# Row disturbance in DRAM: the uniform draw behind the worst activation schedule

## Question

An interval contains $M\ge 2$ activation slots, numbered $0$ to $M-1$. In each interval a sampler draws one slot, independently of all other intervals. If the drawn slot holds an activation of the watched row, the neighbours of that row are refreshed and the row is *caught*. The row *escapes* if it is never caught. It is activated $a_i$ times in interval $i$, one activation per slot, with a fixed total $A=\sum_i a_i$. At least $A$ intervals are available. The schedule is fixed in advance, without knowledge of the draws.

For a uniform draw, the escape probability is

$$P=\prod_i\left(1-\frac{a_i}{M}\right)\le e^{-A/M},$$

and one activation per interval maximizes $P$.

(a) Derive this result and identify the step that needs the uniform draw.

(b) Let slot $j$ be drawn with probability $p_j>0$. Find the worst schedule and its escape probability.

(c) Derive the first correction to $\ln P$ for a small bias.

(d) Evaluate the correction for $A=$ 1000 with one activation per interval. Take a model sampler with an assumed $M=$ 80 slots and an assumed random word of $r=$ 8 bits. The word $u$ is uniform on $0,\dots,2^r-1$, and the drawn slot is $u \bmod M$.

(e) Find a word length that keeps the first correction to $\ln P$ at or below 0.01 for the same $A$ and $M$.

## Solution

### (a) Where uniformity enters

Let $S_i$ be the set of slots that the row occupies in interval $i$, so that $|S_i|=a_i$. One slot is drawn, so the events "slot $j$ is drawn" exclude each other and their probabilities add:

$$\Pr(\text{caught in interval } i)=\sum_{j\in S_i}p_j .$$

The uniform draw enters here. With $p_j=1/M$ the sum becomes $a_i/M$, which depends on the number of activations but not on their positions. Independence between intervals then gives the product for $P$. The inequality $1-x\le e^{-x}$, applied to each factor, gives the exponential bound.

To find the maximum, compare one interval holding $a+b$ activations with two intervals holding $a$ and $b$:

$$\left(1-\frac aM\right)\left(1-\frac bM\right)-\left(1-\frac{a+b}{M}\right)=\frac{ab}{M^2}>0\qquad(a,b\ge1).$$

Repeated splitting ends with one activation in each of $A$ intervals. Every split raises the escape probability of that group of activations, so the maximum is

$$P_0=\left(1-\frac1M\right)^A .$$

### (b) The worst schedule for a biased draw

Keep independence between intervals and drop $p_j=1/M$. The escape probability is now

$$P=\prod_i\Bigl(1-\sum_{j\in S_i}p_j\Bigr).$$

Splitting a set of slots with total weight $x$ from another with total weight $y$ changes the factor $1-x-y$ into $(1-x)(1-y)$. The gain is $xy>0$. Separate intervals therefore remain better for the row, and repeated splitting gives

$$P\le\prod_{\text{activations}}(1-p_j)\le(1-p_{\min})^A,$$

where $p_{\min}$ is the smallest slot probability. Equality is reached by one activation per interval, each in a slot of probability $p_{\min}$. Hence

$$P_\delta=(1-p_{\min})^A,\qquad \delta\equiv1-Mp_{\min}.$$

The $p_j$ sum to 1, so their mean is $1/M$ and their minimum cannot exceed it. With $p_{\min}>0$ this gives $0\le\delta<1$. The number $\delta$ is the relative deficit of the least-drawn slot.

The count per interval in the worst schedule is unchanged. What is new is that the position within the interval matters.

### (c) The first correction

Insert $p_{\min}=(1-\delta)/M$ and factor out the uniform result:

$$1-\frac{1-\delta}{M}=\frac{M-1+\delta}{M}=\left(1-\frac1M\right)\left(1+\frac{\delta}{M-1}\right).$$

Raising this to the power $A$ gives

$$\frac{P_\delta}{P_0}=\left(1+\frac{\delta}{M-1}\right)^A .$$

The logarithm, expanded in $\delta$, is

$$\ln\frac{P_\delta}{P_0}=\frac{A\delta}{M-1}-\frac{A\delta^2}{2(M-1)^2}+\dots$$

**The first correction to $\ln P$ is $+A\delta/(M-1)$.** It is positive, so the bias helps the row to escape, and it grows in proportion to the total count.

For $x\ge0$, $x-x^2/2\le\ln(1+x)\le x$. The first term therefore overestimates the logarithm by at most $A\delta^2/[2(M-1)^2]$.

The correction can also break the exponential bound of the uniform case. The worst schedule exceeds $e^{-A/M}$ when $1-(1-\delta)/M>e^{-1/M}$, that is, when

$$\delta>\delta_c=1-M\left(1-e^{-1/M}\right).$$

This threshold does not depend on $A$.

### (d) Size of the correction

**Bias of the sampler.** Write $2^r=qM+s$ with integers $q\ge1$ and $0\le s<M$. Slots $0$ to $s-1$ are each reached by $q+1$ words, and the remaining slots by $q$ words. Therefore

$$p_{\min}=\frac{q}{2^r},\qquad \delta=1-\frac{Mq}{2^r}=\frac{s}{2^r}.$$

Here $2^r=$ 256, $q=$ 3 and $s=$ 16, so $\delta=$ 0.0625. The row uses any one of the slots $s$ to $M-1$, once per interval.

**Results for the model sampler.**

| Quantity | Value |
|---|---|
| Uniform draw, $P_0$ | 3.44 × 10⁻⁶ |
| Uniform bound, $e^{-A/M}$ | 3.73 × 10⁻⁶ |
| Biased draw, $P_\delta$ | 7.60 × 10⁻⁶ |
| First correction to $\ln P$, $A\delta/(M-1)$ | 0.791 |
| Full change, $\ln(P_\delta/P_0)$ | 0.791 |
| Largest possible error of the first term | 3.13 × 10⁻⁴ |
| Ratio $P_\delta/P_0$ | 2.21 |

A relative deficit of 6.25 % in one slot probability multiplies the escape probability by 2.21. The small deficit per interval accumulates over $A$ intervals.

The threshold is $\delta_c=$ 0.00622, which lies below $\delta$. Accordingly, $P_\delta$ exceeds $e^{-A/M}$, and the uniform bound does not hold for this sampler.

**Why the logarithm is expanded.** Expanding the probability itself to first order gives $P_\delta/P_0\approx1+A\delta/(M-1)=$ 1.79, which is below the full ratio 2.21. The next binomial term,

$$\frac{A(A-1)}{2}\left(\frac{\delta}{M-1}\right)^2,$$

contributes 0.313. Expanding the probability requires a small $A\delta/(M-1)$, whereas expanding the logarithm requires a small $\delta/(M-1)$.

The ratio $P_\delta/P_0$ is plotted against the deficit $\delta$, in full and with the probability expanded to first order, for fixed $A=$ 1000 and $M=$ 80. The two curves agree near $\delta=0$, and the first-order line then falls increasingly below the full ratio. At the deficit of the model sampler, $\delta=$ 0.0625, marked by the vertical line, the gap is already clear.

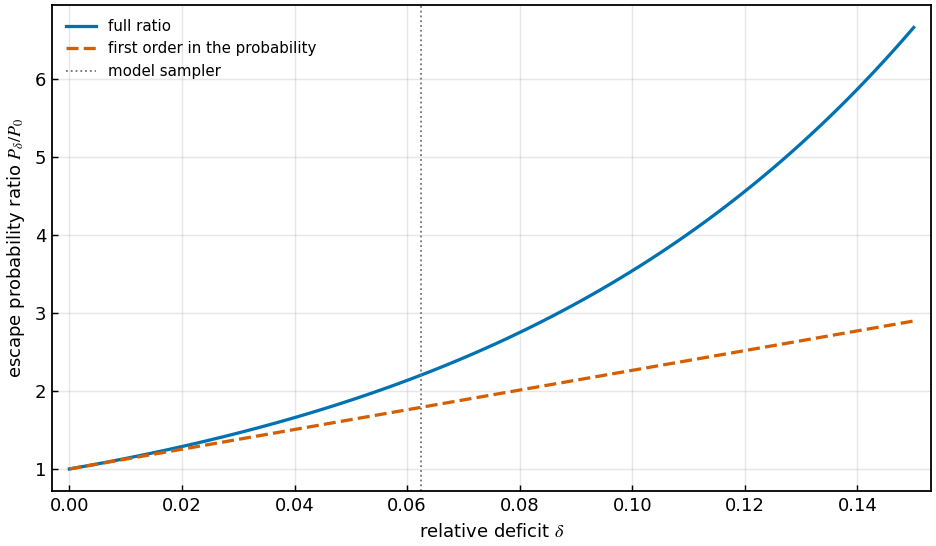

**Equivalent count.** Let $A'$ be the count at which the biased sampler gives the escape probability $P_0$ of the uniform one. Equating $(1-p_{\min})^{A'}$ and $(1-1/M)^A$ gives

$$A'=A\,\frac{\ln(1-1/M)}{\ln(1-p_{\min})}.$$

Rounded down to an integer, this is 1067. The bias thus allows 67 further activations without lowering the escape probability below $P_0$.

**Check on the role of position.** Suppose instead that the row's slot is chosen afresh in each interval, uniformly and independently of the draw. The probability of being caught in one interval is then

$$\frac1M\sum_{j=0}^{M-1}p_j=\frac1M,$$

and the escape probability returns to $P_0$ for any bias. The correction in (c) therefore comes from aiming at a slot of probability $p_{\min}$.

### (e) A sufficient word length

Since $s\le M-1$, the deficit obeys $\delta\le(M-1)/2^r$. The first correction is then bounded by

$$\frac{A\delta}{M-1}\le\frac{A}{2^r}.$$

The number of slots has cancelled. With the tolerance $\varepsilon=$ 0.01, it is sufficient that

$$2^r\ge\frac{A}{\varepsilon},\qquad r\ge\log_2\frac A\varepsilon .$$

The smallest integer that meets this condition is $r=$ 17, and for it $2^r>M$, as the sampler requires. The bound $A/2^r$ is then 0.00763, and the first correction itself is 0.00309. Because $\ln(1+x)\le x$, the full change of $\ln P$ also stays within the tolerance.

**Final answer.** Without the uniform draw, the worst schedule is still one activation per interval, now placed in a least-drawn slot. The first correction to $\ln P$ is $A\delta/(M-1)$. For $A=$ 1000 and the assumed sampler of (d) it equals 0.791, and the escape probability rises from 3.44 × 10⁻⁶ to 7.60 × 10⁻⁶.